# Roughness inheritance and the negative correlation of neighbouring spaces

## The premises

**Student:** In spacer-defined double patterning, a film is laid on both side walls of a template line, the mandrel, and the mandrel is then removed. That leaves two spacer lines per mandrel. If the walls are rough and independent of one another, I would expect rough lines and unrelated spaces. How can the lines have no width roughness, and how can neighbouring spaces be correlated?

**Lecturer:** Both follow from three premises.

*Premise 1, geometry.* Seen from above, the mandrels run along $y$ and repeat along $x$ with pitch $P$ and mean width $w$. Number their edges from left to right with an integer $k$, so that mandrel $j$ lies between edges $2j$ and $2j+1$. Edge $k$ is at

$$x_k(y)=X_k+u_k(y),\qquad X_{2j}=jP,\qquad X_{2j+1}=jP+w. \tag{1}$$

*Premise 2, statistics.* The deviations $u_k(y)$ are mutually independent, stationary random functions. They share one continuous distribution, with zero mean and standard deviation $\sigma$. With angle brackets for the ensemble average,

$$\langle u_k(y)\,u_l(y+s)\rangle=\sigma^2\rho(s)\,\delta_{kl},\qquad \rho(0)=1, \tag{2}$$

where $\rho$ is the correlation along one edge and $\delta_{kl}$ is the Kronecker delta.

*Premise 3, copying.* Each spacer fills the strip between its mandrel edge and a copy of that edge shifted outward along $x$ by a constant thickness $t$. Removing the mandrel moves no spacer edge. We take $P>w+2t$, so that room is left between the spacers of neighbouring mandrels.

**Student:** Before you use them, what do you count as a width, and what as roughness?

**Lecturer:** A width is the position of the right edge minus that of the left edge at the same $y$. It is a signed difference, equal to the physical width wherever the two edges do not cross. The centre of a feature is the mean of its two edge positions. Roughness means one standard deviation, and the wiggle of a line is the standard deviation of its centre. The correlation coefficient of two quantities is their covariance divided by the product of their standard deviations. Unless I say otherwise, all quantities are taken at the same $y$.

## What the lines inherit

**Lecturer:** Give the spacer on edge $k$ the name line $k$. A right-hand mandrel edge has odd $k$, and its spacer runs from $x_k$ to $x_k+t$. A left-hand edge has even $k$, and its spacer runs from $x_k-t$ to $x_k$. The width and the centre of line $k$ are therefore

$$W_k=t,\qquad C_k=X_k\pm\frac t2+u_k, \tag{3}$$

with the upper sign for odd $k$. The deviation $u_k$ cancels in the width and survives whole in the centre:

$$\operatorname{Var}W_k=0,\qquad \operatorname{Var}C_k=\sigma^2. \tag{4}$$

The line has zero width roughness and wiggles by $\sigma$.

**Student:** But each of its two edges has roughness $\sigma$. Variances add, so I get a width roughness of $\sqrt2\,\sigma$.

**Lecturer:** You have left out the covariance. Take any feature whose left and right edges deviate by $a$ and $b$, each with variance $\sigma^2$, and let their correlation coefficient be $c$. The width deviates by $b-a$ and the centre by $(a+b)/2$. Squaring and averaging, with $\langle ab\rangle=c\sigma^2$, gives

$$\operatorname{Var}W=2\sigma^2(1-c),\qquad \operatorname{Var}C=\frac{\sigma^2}{2}(1+c). \tag{5}$$

Your answer is the case $c=0$, which describes the mandrel: its width roughness is $\sqrt2\,\sigma$ and its wiggle is $\sigma/\sqrt2$. The two edges of a spacer are copies of one curve, so $c=1$, and (5) returns (4).

**Student:** Then the spacer has removed roughness without smoothing anything?

**Lecturer:** It has moved roughness from the width to the position. Eliminate $c$ from (5):

$$\operatorname{Var}C+\frac14\operatorname{Var}W=\sigma^2. \tag{6}$$

At a fixed edge roughness, lowering the width variance raises the variance of the centre. The spacer line wiggles $\sqrt2$ times as much as the mandrel that produced it, and each of its edges is as rough as a mandrel edge.

## What the spaces inherit

**Student:** There are two kinds of space, though. One is where a mandrel stood, and the other is what the spacers left unfilled between two mandrels. Why should they have the same roughness?

**Lecturer:** Write out both. Let $S_k$ be the width of the space between lines $k$ and $k+1$. The space left by mandrel $j$, the core, is bounded by the former mandrel edges:

$$S_{2j}=x_{2j+1}-x_{2j}=w+u_{2j+1}-u_{2j}. \tag{7}$$

The space between mandrels $j$ and $j+1$, the gap, is bounded by the outer edges of two spacers:

$$S_{2j+1}=(x_{2j+2}-t)-(x_{2j+1}+t)=P-w-2t+u_{2j+2}-u_{2j+1}. \tag{8}$$

The two means agree when $P=2w+2t$ and differ otherwise. Whether they agree or not, the deviation from the mean has the same form for both kinds:

$$\Delta_k=S_k-\langle S_k\rangle=u_{k+1}-u_k. \tag{9}$$

Now multiply two such deviations and average:

$$\langle\Delta_k\Delta_l\rangle=\langle u_{k+1}u_{l+1}\rangle+\langle u_ku_l\rangle-\langle u_{k+1}u_l\rangle-\langle u_ku_{l+1}\rangle .$$

By (2), each term is $\sigma^2$ when its two indices coincide and zero otherwise. Hence

$$\langle\Delta_k\Delta_l\rangle=\sigma^2\left(2\delta_{kl}-\delta_{k+1,l}-\delta_{k,l+1}\right). \tag{10}$$

For $l=k$ this is the variance $2\sigma^2$. For $l=k\pm1$ it is the covariance $-\sigma^2$, and for spaces farther apart it is zero. The width roughness $\sigma_S$ of a space and the correlation coefficient $r$ of adjacent spaces are thus

$$\boxed{\;\sigma_S=\sqrt2\,\sigma,\qquad r=\frac{-\sigma^2}{2\sigma^2}=-\frac12\;} \tag{11}$$

**Student:** You started from independent variables and ended with a correlation. Where did it enter?

**Lecturer:** Through the line that the two spaces share. The variable $u_{k+1}$ appears in $\Delta_k$ with a plus sign and in $\Delta_{k+1}$ with a minus sign. When line $k+1$ moves to the right at constant width, the space on its left gains what the space on its right loses.

**Student:** Then the coefficient should be $-1$. A core, a gap and two lines make up one pitch, and the lines have fixed widths.

**Lecturer:** They make up the distance from one mandrel edge to the corresponding edge of the next mandrel. By (7) and (8), that distance is

$$S_{2j}+S_{2j+1}+2t=P+u_{2j+2}-u_{2j}.$$

Its mean is $P$, but it fluctuates with variance $2\sigma^2$. Each space has a far edge that its neighbour does not share. The shared line supplies half of the variance of each space, and that half is the magnitude of $r$.

## Why the value is one half

**Student:** Does the value $-1/2$ say anything about the pattern beyond two spaces?

**Lecturer:** It says that position errors do not accumulate across the array. Consider any sequence of spaces with equal variance $v$, correlation $r$ between adjacent members and none between more distant ones. The sum of $N$ consecutive deviations contains $N$ variances and $N-1$ adjacent pairs, each pair counted twice:

$$\operatorname{Var}\sum_{k=0}^{N-1}\Delta_k=v\left[N+2(N-1)r\right]. \tag{12}$$

For $r>-1/2$ this grows linearly with $N$. Our sum, however, telescopes by (9) to $u_N-u_0$, whose variance is $2\sigma^2$ for every $N$. With $v=2\sigma^2$, the bracket in (12) must equal 1, which gives $r=-1/2$ again.

A variance cannot be negative, so (12) also requires $r\ge -N/[2(N-1)]$ for every $N\ge2$. Letting $N$ grow without bound gives $r\ge-1/2$. Our spaces therefore have the most negative correlation that an unbounded sequence of this kind can have.

The number $N$ of consecutive spaces runs along the horizontal axis of the plot, which shows the variance (12) in units of $v$ for four fixed values of $r$, with the integer $N$ joined by lines. For $r=0$ and $r=-1/4$ the errors accumulate, while at $r=-1/2$ the sum of any number of spaces fluctuates only as much as a single one. The line for $r=-3/5$ falls below zero beyond $N=6$, so no longer sequence of this kind can have that correlation.

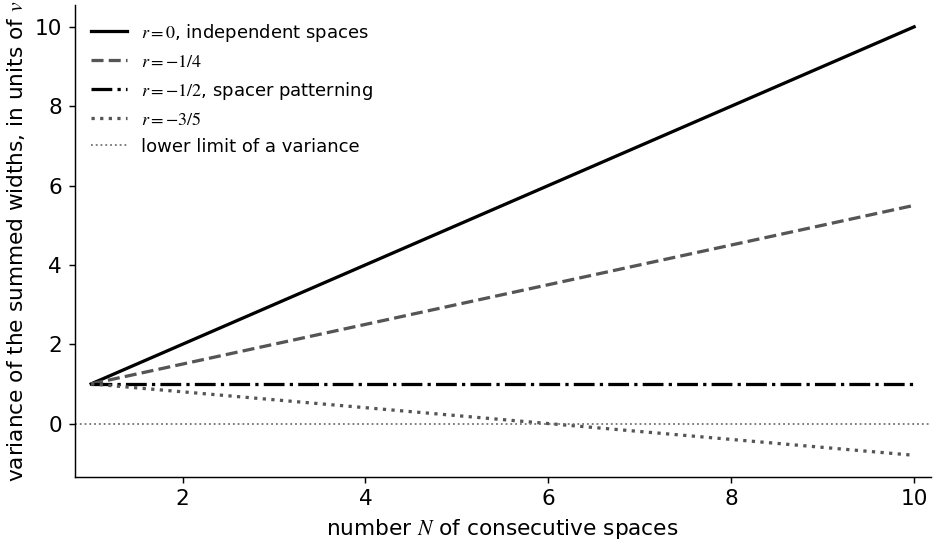

**Student:** Have you assumed Gaussian edges somewhere without saying so?

**Lecturer:** No, the steps to (11) used the second moments (2) and no shape of the distribution. We can even get a probability without such a shape. By (9), two adjacent spaces are both narrower than their means when

$$u_k>u_{k+1}>u_{k+2}.$$

Three independent variables with one continuous distribution have six equally likely orderings, and ties have probability zero. The probability is therefore $1/6$. A single space is narrower than its mean with probability $1/2$, so independent spaces would give $1/4$. By the reversed ordering, both are wider than their means with probability $1/6$. The two deviations thus have opposite signs with probability $2/3$.

**Student:** Suppose I average each width over a length $L$ along the line before I take the statistics. Does the correlation wash out?

**Lecturer:** Averaging is linear, so the averaged width deviates by $\bar u_{k+1}-\bar u_k$, where $\bar u_k$ is the mean of $u_k$ over that length. The $\bar u_k$ are still independent of one another, and by (2) they have the common variance

$$\sigma_L^2=\frac{\sigma^2}{L^2}\int_0^L\!\!\int_0^L\rho(y-y')\,dy\,dy'.$$

Equation (10) then holds with $\sigma_L$ in place of $\sigma$. The roughness becomes $\sqrt2\,\sigma_L$, and any nonzero $\sigma_L$ cancels from $r$, which stays at $-1/2$.

**Student:** Then I shall attack the independence. What if the two edges of one mandrel move partly together?

**Lecturer:** Give those two edges a correlation coefficient $c<1$, and keep different mandrels independent. Equation (4) is unchanged, because each line depends on a single edge. The core has variance $2\sigma^2(1-c)$ by (5). The gap lies between different mandrels and keeps the variance $2\sigma^2$. Their covariance is

$$\langle(u_1-u_0)(u_2-u_1)\rangle=-\langle u_1^2\rangle+\langle u_0u_1\rangle=-\sigma^2(1-c),$$

and division by the two standard deviations gives

$$r=-\frac12\sqrt{1-c}. \tag{13}$$

For $c\neq0$ the core and the gap have different roughness, and $r$ departs from $-1/2$. Independence is thus a real condition of (11). From here on we return to $c=0$.

## Quadruple and octuple patterning

**Student:** Now use the spacer lines as mandrels for a second spacer, and those for a third. Does each generation add another $\sigma^2$?

**Lecturer:** Let generation $i$ have the constant thickness $t_i$, let it obey premise 3, and choose the thicknesses so that every mean space is positive. Call the lines descended from mandrel edge $k$ family $k$. I claim that every edge in that family has the form $u_k(y)$ plus a constant.

This holds after the first generation, by (3). Each new edge is either an old edge or an old edge shifted by a constant, so it holds after every generation by induction. Every line therefore has zero width roughness and wiggle $\sigma$, however many generations there are.

**Student:** And is every pair of adjacent spaces still correlated by $-1/2$?

**Lecturer:** No. Each generation doubles the number of lines, so after $n$ generations a family has $2^{n-1}$ lines with $2^{n-1}-1$ spaces between them. Both edges of such an inner space carry the same $u_k$, so its width is constant. There are two families per pitch, which gives this count:

| Patterning | $n$ | Lines per pitch | Spaces of constant width | Rough spaces |
|---|---|---|---|---|
| Double | 1 | 2 | 0 | 2 |
| Quadruple | 2 | 4 | 2 | 2 |
| Octuple | 3 | 8 | 6 | 2 |

The rough spaces are the core and the gap, which lie between different families. Every generation after the first extends each family by $t_i$ on both sides. With $T=t_2+\dots+t_n$, their widths are

$$S_{\rm core}=w-2T+u_{2j+1}-u_{2j},$$

$$S_{\rm gap}=P-w-2t_1-2T+u_{2j+2}-u_{2j+1}. \tag{14}$$

The deviations are those of (9). Each rough space has roughness $\sqrt2\,\sigma$, and successive rough spaces have correlation $-1/2$. For $n\ge2$, however, a whole family separates them. The space immediately next to a rough one has constant width, so their covariance is zero and their correlation coefficient is undefined.

If all lines and spaces are given the same mean width $d$, the pitch holds $2^{n+1}$ such widths, and

$$\frac{\sigma_S}{d}=\frac{2^{n+1}\sqrt2\,\sigma}{P}. \tag{15}$$

At fixed $P$ and $\sigma$, the relative roughness of the core and the gap doubles with each generation.

## A film that grows along the normal

**Student:** I still distrust premise 3. A conformal film has constant thickness along the local normal of the wall. Where the wall is tilted, its width along $x$ must exceed $t$.

**Lecturer:** Then return to double patterning and replace premise 3 by this one: the film covers every point within a distance $t$ of the mandrel, as seen from above. Take a right-hand edge, write $h(y)$ for its deviation, and measure $x$ from its mean position. The outer edge of the film is the envelope of circles of radius $t$ centred on the wall:

$$g(y)=\max_{|\eta|\le t}\left[h(y+\eta)+\sqrt{t^2-\eta^2}\right]. \tag{16}$$

Assume a smooth wall with $|h'|\ll1$ and $t|h''|\ll1$, where primes denote derivatives along $y$, and expand in powers of the amplitude of $h$. The bracket is

$$h+t+h'\eta-\frac{1-th''}{2t}\,\eta^2+\dots$$

Its maximum lies at $\eta=th'/(1-th'')$, which is of first order in the amplitude. The leading omitted terms, $h'''\eta^3/6$ and $-\eta^4/(8t^3)$, are then of fourth order. The maximum value is $h+t+th'^2/[2(1-th'')]$, so through third order

$$g=h+t+q,\qquad q=\frac t2\,h'^2+\frac{t^2}{2}\,h'^2h''. \tag{17}$$

The line width is $g-h=t+q$. You are right that it varies, but $q$ has no term of first order. Premise 3 is the first-order form of conformal growth.

**Student:** How much width roughness does $q$ bring back?

**Lecturer:** That needs fourth moments, so I now add the premise that the edges are Gaussian random functions with $\rho(s)=\exp(-s^2/\xi^2)$, where $\xi$ is the correlation length. Differentiating (2) and using stationarity gives

$$m^2\equiv\langle h'^2\rangle=-\langle hh''\rangle=-\sigma^2\rho''(0)=\frac{2\sigma^2}{\xi^2},$$

$$\langle h''^2\rangle=\sigma^2\rho''''(0)=\frac{12\sigma^2}{\xi^4}. \tag{18}$$

The averages $\langle hh'\rangle$ and $\langle h'h''\rangle$ vanish, since they are half the derivatives of the constants $\langle h^2\rangle$ and $\langle h'^2\rangle$. For jointly Gaussian variables, zero covariance implies independence, so $h'$ is independent of the pair $h,h''$. A Gaussian slope has $\langle h'^4\rangle=3m^4$, and so $\operatorname{Var}h'^2=2m^4$. To leading order, the width roughness $\sigma_W$ of the line follows from the first term of $q$:

$$\sigma_W^2=\operatorname{Var}q=\frac{t^2m^4}{2},\qquad \sigma_W=\frac{\sqrt2\,t\sigma^2}{\xi^2}. \tag{19}$$

**Student:** If the shared line changes its width, the correlation of the spaces must change too.

**Lecturer:** It does, and we can find the change by keeping all second moments through order $\sigma^4$. The first term of $q$ is uncorrelated with $h$, because $h'$ is independent of $h$. The second term gives

$$\operatorname{Cov}(h,q)=\frac{t^2}{2}\langle h'^2\rangle\langle hh''\rangle=-\frac{t^2m^4}{2}=-\sigma_W^2 .$$

From $g=h+t+q$ we then obtain

$$\operatorname{Cov}(h,g)=\sigma^2-\sigma_W^2,\qquad \operatorname{Var}g=\sigma^2-2\sigma_W^2+\sigma_W^2=\sigma^2-\sigma_W^2 .$$

A left-hand edge is the mirror image of this case and has the same second moments. The core is bounded by two mandrel edges and keeps the variance $2\sigma^2$. The gap is bounded by two independent outer edges and has the variance $2(\sigma^2-\sigma_W^2)$. The shared line contributes $+h$ to the core and $-g$ to the gap, so their covariance is $-(\sigma^2-\sigma_W^2)$. Dividing, and keeping the leading correction,

$$r\simeq-\frac12\sqrt{1-\frac{\sigma_W^2}{\sigma^2}}\simeq-\frac12+\frac{t^2\sigma^2}{2\xi^4}. \tag{20}$$

## A numerical illustration

**Student:** Take mandrels of hydrogen silsesquioxane (HSQ), written by an electron beam, with an edge roughness of 0.7 nm. What does double patterning make of them?

**Lecturer:** Treat them as a model with independent Gaussian edges and the $\rho(s)$ we have just used. Assume a pitch of 60 nm, a mandrel width of 15 nm, a spacer thickness of 15 nm and a correlation length of 20 nm. The results belong to this model with these assumed parameters.

Under premise 3, equations (7) and (8) give a mean core of 15 nm and a mean gap of 15 nm. Equations (4), (5) and (11) give the fluctuations:

| Quantity | Standard deviation (nm) |
|---|---|
| Mandrel width | 0.990 |
| Mandrel centre | 0.495 |
| Spacer line width | 0 |
| Spacer line centre | 0.700 |
| Core or gap width | 0.990 |

The roughness of a space is 6.6 % of its mean width. Adjacent spaces have a covariance of −0.490 nm² and a correlation coefficient of $-1/2$.

**Student:** And with the conformal film?

**Lecturer:** By (18), the root-mean-square slope is 0.0495, and $t$ times the root-mean-square curvature is 0.0909. Both expansion parameters are below one tenth. Equation (19) gives a line width roughness of 0.026 nm, which is 2.6 % of the roughness of the core. Equation (20) moves the correlation of adjacent spaces from $-1/2$ to -0.4997.